\paragraph{At the delay formula: what is being timed.}
An $n$-bit carry-skip adder is cut into $m\ge 2$ blocks of lengths $b_1,\dots,b_m$, numbered from the least significant end, with $b_1+\dots+b_m=n$. A bit position generates a carry when both operand bits are 1, and propagates an incoming carry when they differ. The delay model has four premises.
\begin{enumerate}
\item The generate and propagate signals of all bits and blocks are settled at time zero, when all carries are still 0.
\item The adder has no carry input, and its carry output is discarded.
\item Forming or passing on a carry in one bit takes the ripple delay $r$. Forming a sum bit from its incoming carry also takes $r$.
\item A block whose bits all propagate is crossed through its skip path in the time $s$, whatever its length.
\end{enumerate}
The ratio $\sigma=s/r$ is the number of bits through which a carry ripples in the time of one skip. We take $n\ge\sigma$.

The slowest carry that starts in block $i$ and ends in block $j>i$ is generated in the lowest bit of block $i$ and reaches the top bit of block $j$. It needs $rb_i$ to leave the first block, $s$ for each of the $j-i-1$ blocks between, $r(b_j-1)$ to reach the top bit, and $r$ for the sum. The path delays and the worst carry delay are therefore
\begin{equation}\label{eq:path}
D_{ij}=r(b_i+b_j)+s(j-i-1),\qquad T=\max_{i<j}D_{ij}.
\end{equation}
A carry that stays inside block $i$ takes at most $rb_i$, less than a path from or to a neighbouring block, so it does not set $T$.

The worked case is the 48-bit accumulator of a signal processor, with assumed delays $r=20$~ps and $s=40$~ps, so that $\sigma=2$. All times and frequencies below belong to this model.

\paragraph{At the square root: where $2\sqrt n$ and $\sqrt2$ come from.}
For equal blocks of length $b$ the longest path runs from the first block to the last. The inequality of the arithmetic and geometric means gives
\begin{equation}\label{eq:uniform}
T_{\mathrm u}=2rb+s\left(\frac nb-2\right)\ \ge\ T_{\mathrm u}^*=2\sqrt{2nrs}-2s,
\end{equation}
with equality at $b=\sqrt{n\sigma/2}$.

Now let $s=r$ and $n=k^2$ with $k\ge2$ a whole number, and take the $m=2k-1$ lengths $1,2,\dots,k,\dots,2,1$. They satisfy $b_i\le i$ and $b_j\le m+1-j$, so Eq.~\eqref{eq:path} gives $D_{ij}\le mr$, with equality whenever $i\le k\le j$. All paths that touch or cross the middle block take the same time, and
\begin{equation}\label{eq:unit}
T=\left(2\sqrt n-1\right)r\qquad(s=r).
\end{equation}
The ratio of $T_{\mathrm u}^*$ to this delay tends to $\sqrt2$ as $n\to\infty$. The factor $\sqrt2$ is thus a limit for long words, and the derivation has used $s=r$.

\paragraph{A wrong attempt: the same staircase for $s\ne r$.}
\emph{The argument in this comment is wrong, and so is its answer.} It runs as follows.

``The adder is fastest when all paths across the middle take the same time. A carry that starts one block nearer the middle has one skip fewer to make, so that block may be one bit longer:
\begin{equation}\label{eq:w1}
b_{i+1}=b_i+1\quad\text{on the rising side.}\tag{W1}
\end{equation}
Starting from one bit and mirroring the rise about a middle block of $k$ bits gives
\begin{equation}\label{eq:w2}
n=k^2,\qquad m=2\sqrt n-1.\tag{W2}
\end{equation}
Since the paths are balanced, any one of them gives the delay. The path from the first block to the last yields
\begin{equation}\label{eq:w3}
T_{\mathrm w}=2r+(m-2)s=2r+\left(2\sqrt n-3\right)s.\tag{W3}
\end{equation}
For the accumulator, $k=7$ provides 49 bits. Dropping one bit from the middle block leaves the 13 blocks
\begin{equation}\label{eq:w4}
1,\,2,\,3,\,4,\,5,\,6,\,6,\,6,\,5,\,4,\,3,\,2,\,1,\tag{W4}
\end{equation}
so the least possible carry delay is $2r+11\,s=480$~ps.''

\paragraph{The symptom: the balanced paths are not balanced.}
The attempt assumed equal path delays and evaluated one path. Apply Eq.~\eqref{eq:path} to the mirror paths of layout \eqref{eq:w4}, which run from block $i$ to block $m+1-i$:
\begin{center}
\begin{tabular}{lcccccc}
starting block $i$ & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
delay (ps) & 480 & 440 & 400 & 360 & 320 & 280
\end{tabular}
\end{center}
The delays fall by 40~ps at each step inward. The inner blocks have time to spare while the outermost path sets $T$. Removing the two end blocks and giving their bits to the middle block produces $2,3,4,5,6,8,6,5,4,3,2$, whose worst delay is 440~ps. This is below the claimed minimum and refutes it.

A comparison with equal blocks gives a second warning. Eight blocks of six bits take 480~ps by Eq.~\eqref{eq:uniform}, the same as layout \eqref{eq:w4}, so the grading has gained nothing. If $s$ is raised to $3r$, the graded layout takes $35\,r$ and the equal blocks take $30\,r$. A minimum over all layouts cannot exceed the delay of one of them. In general $T_{\mathrm w}/T_{\mathrm u}^*$ tends to $\sqrt{\sigma/2}$ for long words, because the leading term $2s\sqrt n$ of \eqref{eq:w3} does not contain $r$: the attempt makes no use of a ripple that is faster than a skip.

\paragraph{The faulty line: one skip is not worth one bit.}
The fault is in \eqref{eq:w1}, which balances a count of bits against a count of skips. The quantities to be balanced are times. Moving the start of a path one block inward, with $i+1<j$, changes its delay by
\begin{equation}\label{eq:step}
D_{i+1,j}-D_{ij}=r(b_{i+1}-b_i)-s.
\end{equation}
This vanishes for
\begin{equation}\label{eq:slope}
b_{i+1}-b_i=\frac sr=\sigma .
\end{equation}
With a step of one bit the change is $r-s$. Going to the next mirror path moves both ends and changes the delay by $2(r-s)$, which is the fall seen in the table.

The later lines describe the chosen staircase correctly. For it, $b_i\le i$ and $b_j\le m+1-j$ give
\begin{equation}\label{eq:stair}
D_{ij}\le mr+(s-r)(j-i-1).
\end{equation}
When $s\ge r$ the right side is largest for $i=1$, $j=m$, where it is attained and equals \eqref{eq:w3}. The attempt has thus found the true delay of its layout, and its error lies in calling that delay the least.

\paragraph{The mended derivation: a trapezoid of slope $\sigma$.}
Let the lengths be positive real numbers for the moment. Use the step \eqref{eq:slope} on the rising side and its mirror image on the falling side:
\begin{equation}\label{eq:trap}
b_i=b_1+\sigma\left[\min(i,\,m+1-i)-1\right].
\end{equation}
Each half of this profile is a trapezoid whose parallel sides are the end length and the middle length. Since $b_i\le b_1+\sigma(i-1)$ and $b_j\le b_1+\sigma(m-j)$, no path is slower than the one from the first block to the last, and
\begin{equation}\label{eq:Ttrap}
T=2rb_1+s(m-2).
\end{equation}
Put $\epsilon=0$ for even $m$ and $\epsilon=1$ for odd $m$. The brackets in Eq.~\eqref{eq:trap} add up to $q(q-1)$ for $m=2q$ and to $q^2$ for $m=2q+1$, so
\begin{equation}\label{eq:count}
n=mb_1+\frac{\sigma}{4}\left[m(m-2)+\epsilon\right].
\end{equation}
Eliminating $b_1$ between Eqs.~\eqref{eq:Ttrap} and \eqref{eq:count} gives the delay of the trapezoid with $m$ blocks, provided that $b_1>0$:
\begin{equation}\label{eq:Tm}
T_m=\frac{2nr}{m}+s\left(\frac m2-1\right)-\frac{\epsilon s}{2m}.
\end{equation}

\paragraph{At the word ``optimum'': why no other shape is faster.}
Balancing has suggested a layout, and a lower bound is needed to show that it is optimal. Take arbitrary lengths and use the fact that a maximum is at least as large as any weighted mean. For $m=2q$, the $q$ mirror paths contain each block once as an end block, so
\begin{equation}\label{eq:even}
\sum_{i=1}^{q}D_{i,m+1-i}=rn+s\sum_{i=1}^{q}(m-2i)=rn+sq(q-1).
\end{equation}
For $m=2q+1$ the middle block has no partner. Keep the outer $q-1$ mirror paths, and add the three paths among the three central blocks with weight $1/2$ each. Every block length again enters with total weight one:
\begin{equation}\label{eq:odd}
\sum_{i=1}^{q-1}D_{i,m+1-i}+\frac{D_{q,q+1}+D_{q+1,q+2}+D_{q,q+2}}{2}
=rn+s\left(q^2-\frac12\right).
\end{equation}
In both cases the weights of the paths add up to $m/2$, and the right side does not depend on how the bits are distributed. Dividing by $m/2$ reproduces Eq.~\eqref{eq:Tm}. Hence $T\ge T_m$ for every layout with $m$ blocks, symmetric or not, and the trapezoid attains this bound.

\paragraph{At the number of blocks: the minimum and its rounding.}
For even $m$, completing the square in Eq.~\eqref{eq:Tm} gives
\begin{equation}\label{eq:square}
T_m=2\sqrt{nrs}-s+\frac{s(m-m_*)^2}{2m},\qquad m_*=2\sqrt{\frac n\sigma}.
\end{equation}
If $m_*$ is an even whole number, the trapezoid with $m=m_*$ has end blocks of length $\sigma/2$ and middle blocks of length $\sqrt{n\sigma}-\sigma/2$. A slower skip therefore calls for fewer blocks as well as a steeper slope. For odd $m$, Eq.~\eqref{eq:Tm} has the even form with $n$ replaced by $n-\sigma/4$. Every layout consequently obeys
\begin{equation}\label{eq:low}
T\ge T_{\mathrm{low}}=2\sqrt{\left(n-\frac\sigma4\right)rs}-s.
\end{equation}

To obtain whole lengths, take the largest even $m$ not above $m_*$. Then $b_1\ge\sigma/2$, because $b_1$ from Eq.~\eqref{eq:count} grows as $m$ falls, and the last term of $T_m$ in Eq.~\eqref{eq:square} is less than $2s/m\le s$. Rounding every length up adds less than $2r$ to any path. Deleting the surplus bits, together with any block that is emptied, lengthens no path. The least delay $T_{\mathrm{opt}}$ over layouts with whole lengths thus satisfies
\begin{equation}\label{eq:result}
T_{\mathrm{low}}\le T_{\mathrm{opt}}<2\sqrt{nrs}+2r,
\qquad
T_{\mathrm{opt}}\sim2\sqrt{nrs}\quad(n\to\infty)
\end{equation}
at fixed $r$ and $s$. The unit delay in $2\sqrt n$ has become the geometric mean $\sqrt{rs}$. By Eq.~\eqref{eq:uniform}, $T_{\mathrm u}^*/T_{\mathrm{opt}}$ tends to $\sqrt2$ for every fixed $\sigma$, so the gain over equal blocks survives when the slope is $\sigma$.

\paragraph{The accumulator, redone.}
Here $m_*=9.80$ and $T_{\mathrm{low}}=350$~ps. Since $s=2r$, every path delay with whole lengths is a multiple of $r$, and no such layout can be faster than the next multiple, 360~ps. For $m=9$, Eq.~\eqref{eq:count} gives $b_1=1.78$. Rounding up yields $2,4,6,8,10,8,6,4,2$, which holds 50 bits. Removing two bits from the middle block leaves
\begin{equation}\label{eq:best}
2,\,4,\,6,\,8,\,8,\,8,\,6,\,4,\,2.
\end{equation}
All four mirror paths now take $4r+7s=360$~ps, and no path takes longer. Layout \eqref{eq:best} meets the lower limit and is therefore an optimum.

For equal blocks, $T_{\mathrm u}^*=474$~ps, and the next multiple of $r$ is the 480~ps of eight blocks of six bits. The gain of the optimum over the best equal blocks is a factor of 1.33 at this word length, below the limit $\sqrt2$.

\paragraph{The size of the error.}
The wrong attempt gives 480~ps where 360~ps is attainable. The excess is 120~ps, or 33.3\,\% of the optimum. On the path from the first block to the last, the unit slope saves two ripple delays and pays for four more skips, and $4s-2r$ accounts for the whole excess.

Let the accumulator complete one addition per clock cycle, with an assumed fixed time $t_0=100$~ps for its register and for preparing the generate and propagate signals. Its highest clock frequency is then $1/(t_0+T)$. This is 1.72~GHz with layout \eqref{eq:w4} and 2.17~GHz with layout \eqref{eq:best}, so the slip costs 20.7\,\% of the attainable rate of additions. For $s=r$, layout \eqref{eq:w4} would take $13\,r$ against a bound of $12.8\,r$ from Eq.~\eqref{eq:low}, and would be an optimum: it solves the problem for equal delays.

The delay of layout \eqref{eq:w4} has a corner at $s=r$, and only there does it come close to the lower bound $T_{\mathrm{low}}$. The figure shows this delay, from Eq.~\eqref{eq:path}, against the skip time for $n=48$ and $r=20$~ps, together with $T_{\mathrm{low}}$ and the equal-block bound $T_{\mathrm u}^*$. Beyond the corner it grows linearly and overtakes $T_{\mathrm u}^*$ just before the accumulator's $s=40$~ps, where the point marks the 360~ps of layout \eqref{eq:best}.

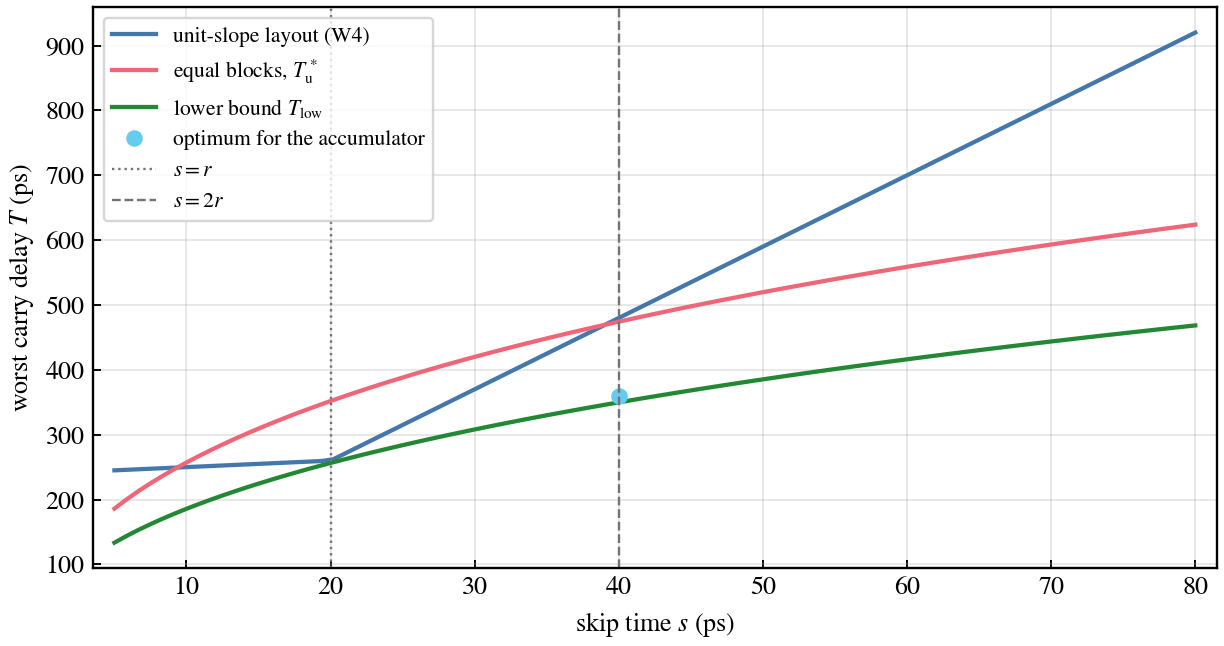

In the limit of long words at fixed $\sigma$, the slip also costs time when the skip is the faster step. For $s<r$ the right side of Eq.~\eqref{eq:stair} is largest for neighbouring blocks. In the full staircase with $n=k^2$, the middle block and either neighbour attain it, so the delay is $(2\sqrt n-1)r$. Together with \eqref{eq:w3} for $s\ge r$, this makes the delay of the unit slope $2\sqrt n\,\max(r,s)$ to leading order. Dividing by Eq.~\eqref{eq:result} gives
\begin{equation}\label{eq:penalty}
\lim_{n\to\infty}\frac{T_{\text{unit slope}}}{T_{\mathrm{opt}}}
=\max\left(\sqrt\sigma,\ \frac1{\sqrt\sigma}\right).
\end{equation}
For long words this penalty cancels the whole gain of $\sqrt2$ over equal blocks at $\sigma=2$ and at $\sigma=1/2$, and outweighs it outside that interval.